False saturation match caused by parasitic deposition

1. Quantities and premises

I write t for the length of the precursor pulse in one deposition cycle and G(t) for the film thickness added per cycle. The surface is flat, and during the pulse the precursor pressure is constant in time and the same at every point of the surface. Four premises fix the model.

P1. Every pulse starts with all reactive sites free. The free fraction u falls by an irreversible first-order reaction, du/dt = −u/τ, with a constant time τ > 0 and u(0) = 1.

P2. After the coreactant step, the occupied sites have produced a thickness proportional to their number. Complete occupation gives the ideal growth per cycle Gₛ > 0.

P3. Precursor decomposition adds thickness at a constant rate r > 0 during the precursor pulse and adds none during the rest of the cycle. It neither creates nor removes free sites during the pulse.

P4. The two thicknesses add, and the coreactant step restores the starting state of P1, so every cycle repeats the same G(t).

I call the self-limiting reaction saturated when u = 0. A false saturation match is a finite pulse length at which G(t) = Gₛ although u(t) > 0.

2. The growth curve

Separating the variables in P1 gives du/u = −dt/τ. I integrate from the start of the pulse, where ln u = 0, and find ln u = −t/τ, hence

u(t) = exp(−t/τ).

The occupied fraction is θ(t) = 1 − u(t). By P2 it contributes Gₛθ(t), by P3 decomposition contributes rt, and by P4 the sum is

G(t) = Gₛ[1 − exp(−t/τ)] + rt.   (1)

For comparison I set r = 0. Then G(t) = Gₛ[1 − exp(−t/τ)], which lies below Gₛ at every finite t. A match at finite t therefore needs the parasitic term.

For r > 0 the slope is

G′(t) = (Gₛ/τ) exp(−t/τ) + r.   (2)

It is positive everywhere, falls steadily with t, and tends to r. The curve bends over but has no plateau. For t → ∞ the difference between G(t) and the straight line Gₛ + rt tends to zero, so the ideal growth is the intercept of this line at t = 0.

3. The pulse length at which the growth matches

I measure time in units of τ and the parasitic rate against the self-limiting one:

x = t/τ,   a = Gₛ/(rτ).

Both are pure numbers. The quantity 1/a = rτ/Gₛ is the parasitic thickness deposited in one time τ, as a fraction of Gₛ. Dividing (1) by Gₛ gives

G/Gₛ = 1 − exp(−x) + x/a.   (3)

The match condition G = Gₛ becomes

x/a = exp(−x).   (4)

In words, the parasitic thickness equals the thickness that the free sites have failed to supply.

I first check that (4) has one solution. The function f(x) = x/a − exp(−x) has f(0) = −1 and f(a) = 1 − exp(−a) > 0. Its derivative 1/a + exp(−x) is positive. So f has exactly one zero for x ≥ 0, and this zero lies between 0 and a.

To find it, I multiply (4) by a·exp(x):

x exp(x) = a.   (5)

The principal Lambert function W is the inverse of x exp(x) for x ≥ 0: W(a) exp[W(a)] = a. Since a > 0, this is the branch required, and the other real branch has negative arguments. With w = W(a), the match occurs at

tₘ = τw = τ W(Gₛ/(rτ)).   (6)

This is the required result. It follows from P1 to P4 without assuming that r is small.

4. How incomplete the saturation is

At the match the free fraction is δ = u(tₘ) = exp(−w). Equation (5) with x = w gives exp(−w) = w/a, so

δ = exp(−w) = w/a = rtₘ/Gₛ,   θ(tₘ) = 1 − δ.   (7)

Because w is positive and finite, 0 < δ < 1. The match is false in the sense defined above.

The last expression for δ gives it a second meaning. The thickness per cycle is Gₛ, of which the part δGₛ comes from decomposition and the part (1 − δ)Gₛ from the self-limiting reaction. After N cycles the film has thickness NGₛ, and its parasitic share is still δ. A thickness measurement at this one pulse length cannot separate the two parts, since it returns their sum.

I can also ask which parasitic rate produces a chosen deficit δ. From (7), w = ln(1/δ), and from (5), a = w exp(w) = ln(1/δ)/δ. Therefore

rτ/Gₛ = δ/ln(1/δ).   (8)

As δ goes from 0 to 1, the numerator rises and the positive denominator falls, so the right side rises from 0 without bound. Each deficit between 0 and 1 thus belongs to one value of rτ/Gₛ. As r → 0 at fixed τ and Gₛ, the deficit tends to zero and the match moves to infinite pulse length.

5. The slope at the match

From (7), Gₛ exp(−w)/τ = Gₛw/(aτ) = rw. Putting this into (2) gives

G′(tₘ) = r(1 + w).   (9)

The slope at the match exceeds the parasitic rate by the factor 1 + w, because the free sites are still reacting. If I identified the slope there with r, I would overestimate r by this factor.

The relative form is obtained by multiplying (9) by tₘ/G(tₘ) = tₘ/Gₛ and using (7):

d ln G/d ln t at tₘ = δ(1 + w).   (10)

A true plateau would give zero here. The match gives a positive number.

6. The range of pulses that pass a thickness test

Suppose I accept a pulse when G differs from Gₛ by at most a fraction η, with 0 < η < 1. The edges of the accepted range satisfy G/Gₛ = 1 + ε with ε = −η or ε = +η. Equation (3) then gives

x/a − ε = exp(−x).

I set y = x − aε. The left side is y/a, and the right side is exp(−y) exp(−aε), so

y exp(y) = a exp(−aε).

The right side is positive, hence y = W(a exp(−aε)) and

x = aε + W(a exp(−aε)).   (11)

The two edges are therefore

t₋ = τ[−aη + W(a exp(aη))],   t₊ = τ[aη + W(a exp(−aη))].   (12)

Since G rises with t, all pulses from t₋ to t₊ pass, and t₋ < tₘ < t₊. The lower edge is positive because G(0) = 0 lies below (1 − η)Gₛ. At this edge the free fraction exp(−t₋/τ) is larger than δ. The test thus accepts pulses that are less saturated than the match itself.

7. A second pulse length reveals the deficit

I now double the pulse from tₘ to 2tₘ and keep all other conditions. The free fraction becomes exp(−2w) = δ². The parasitic thickness becomes 2rtₘ = 2δGₛ. Equation (1) gives

ρ = G(2tₘ)/G(tₘ) = 1 − δ² + 2δ = 2 − (1 − δ)².   (13)

Because 0 < δ < 1, this ratio lies between 1 and 2 and rises with δ. Solving for the occupied fraction, with the positive root because 1 − δ > 0, I get

θ(tₘ) = 1 − δ = √(2 − ρ).   (14)

So one additional thickness reading gives the coverage at the match, provided that Gₛ is known independently and tₘ has been identified through G(tₘ) = Gₛ. Neither r nor τ has to be known beforehand. Both follow from (7):

r = δGₛ/tₘ,   τ = tₘ/ln(1/δ).   (15)

8. What changes the deficit

A longer pulse lowers the free fraction but leaves the match. If the free fraction is to be d, the pulse length is τ ln(1/d), and (3) gives

G/Gₛ = 1 − d + ln(1/d)/a.   (16)

For d < δ this pulse is longer than tₘ, so the growth exceeds Gₛ. At fixed r, τ and Gₛ, I cannot have both the ideal growth per cycle and a free fraction below δ.

The precursor pressure p acts through the product rτ. Let the site reaction be first order, 1/τ = kp, and let decomposition have order n, r = κpⁿ, with k and κ independent of p. Then

rτ = (κ/k)pⁿ⁻¹.   (17)

For n = 1 the pressure cancels. Both a and δ stay fixed, and tₘ is proportional to 1/p. For n > 1 a lower pressure reduces δ; for n < 1 a higher pressure does.

For the temperature I take the logarithm of (5) at x = w, ln w + w = ln a, and differentiate:

(1/w + 1) dw = d ln a,   so   dw/d ln a = w/(1 + w).

At fixed τ and Gₛ, d ln a = −d ln r. Since ln δ = −w and ln tₘ = ln τ + ln w, this gives

d ln δ/d ln r = w/(1 + w),   d ln tₘ/d ln r = −1/(1 + w).   (18)

A higher decomposition rate brings the match to a shorter pulse and leaves more sites free there. I describe the rate near a reference temperature T₀ by an Arrhenius law with activation energy E > 0,

r(T) = r(T₀) exp[−(E/k_B)(1/T − 1/T₀)],   (19)

where k_B is the Boltzmann constant. Then d ln r/dT = E/(k_BT²), and (18) yields

d ln δ/dT = [w/(1 + w)] E/(k_BT²).   (20)

With τ and Gₛ held fixed, heating therefore increases the deficit, while the thickness per cycle at the match remains Gₛ.

9. Numerical illustration: titanium amide dosing near its decomposition onset

I treat a model titanium amide pulse on a flat surface at T₀ = 470 K. The assumed parameters are Gₛ = 0.05 nm per cycle, τ = 0.4 s and r = 0.01 nm/s at T₀. I represent the neighbourhood of the decomposition onset by a nonzero r with rτ < Gₛ. The results belong to this model and are not properties of a particular titanium amide.

The control number is a = Gₛ/(rτ) = 12.5, and its Lambert function is w = 1.89. Equation (6) puts the match at

tₘ = 0.756 s.

At this pulse length the growth is Gₛ, yet by (7) the free fraction is δ = 0.151 and the occupied fraction is 0.849. In a film of 400 cycles the total thickness is 20 nm, of which 3.02 nm comes from decomposition.

The total growth passes through Gₛ at tₘ without levelling off, while its self-limiting part is still below Gₛ. The curves show G(t) from (1) and its two parts against the pulse length, with Gₛ = 0.05 nm, τ = 0.4 s and r = 0.01 nm/s held fixed. At tₘ the gap between the self-limiting part and Gₛ equals the height of the decomposition line.

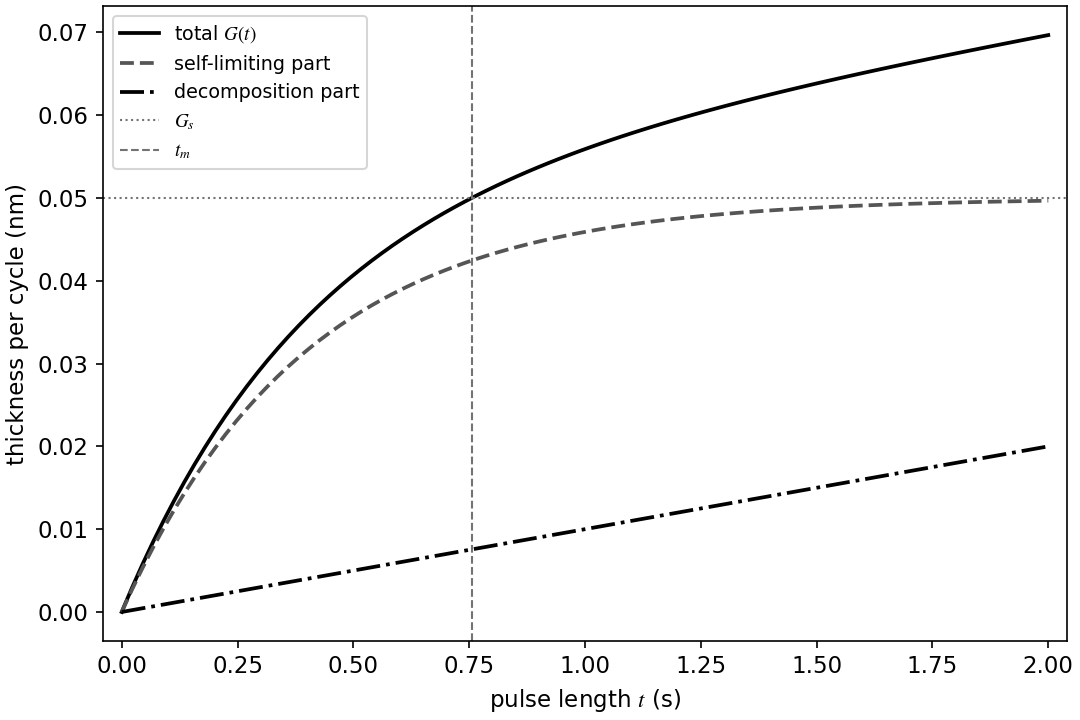

The slope at the match is 0.0289 nm/s, and the relative slope (10) is 0.437. With an accepted thickness deviation η = 0.05, equation (12) admits pulses from 0.675 s to 0.849 s. At the lower edge the free fraction is 0.185.

Doubling the pulse to 1.51 s gives a growth of 0.0640 nm per cycle and a ratio ρ = 1.28. Equation (14) then returns the occupied fraction 0.849, in agreement with the value from (7).

To reduce the free fraction to d = 0.01, I need a pulse of 1.84 s. By (16) the growth is then 0.0679 nm per cycle, which is 1.36 times Gₛ.

Finally I change the temperature by 10 K in each direction, with an assumed activation energy E = 1.5 eV and with τ and Gₛ held fixed. Equations (19), (6) and (7) give:

T = 460 K: r = 0.00447 nm/s, tₘ = 0.976 s, δ = 0.0872
T = 470 K: r = 0.01 nm/s, tₘ = 0.756 s, δ = 0.151
T = 480 K: r = 0.0216 nm/s, tₘ = 0.564 s, δ = 0.244

All three rows have the same growth per cycle, Gₛ = 0.05 nm. The free fraction behind that one thickness rises from 0.0872 to 0.244 across the rows.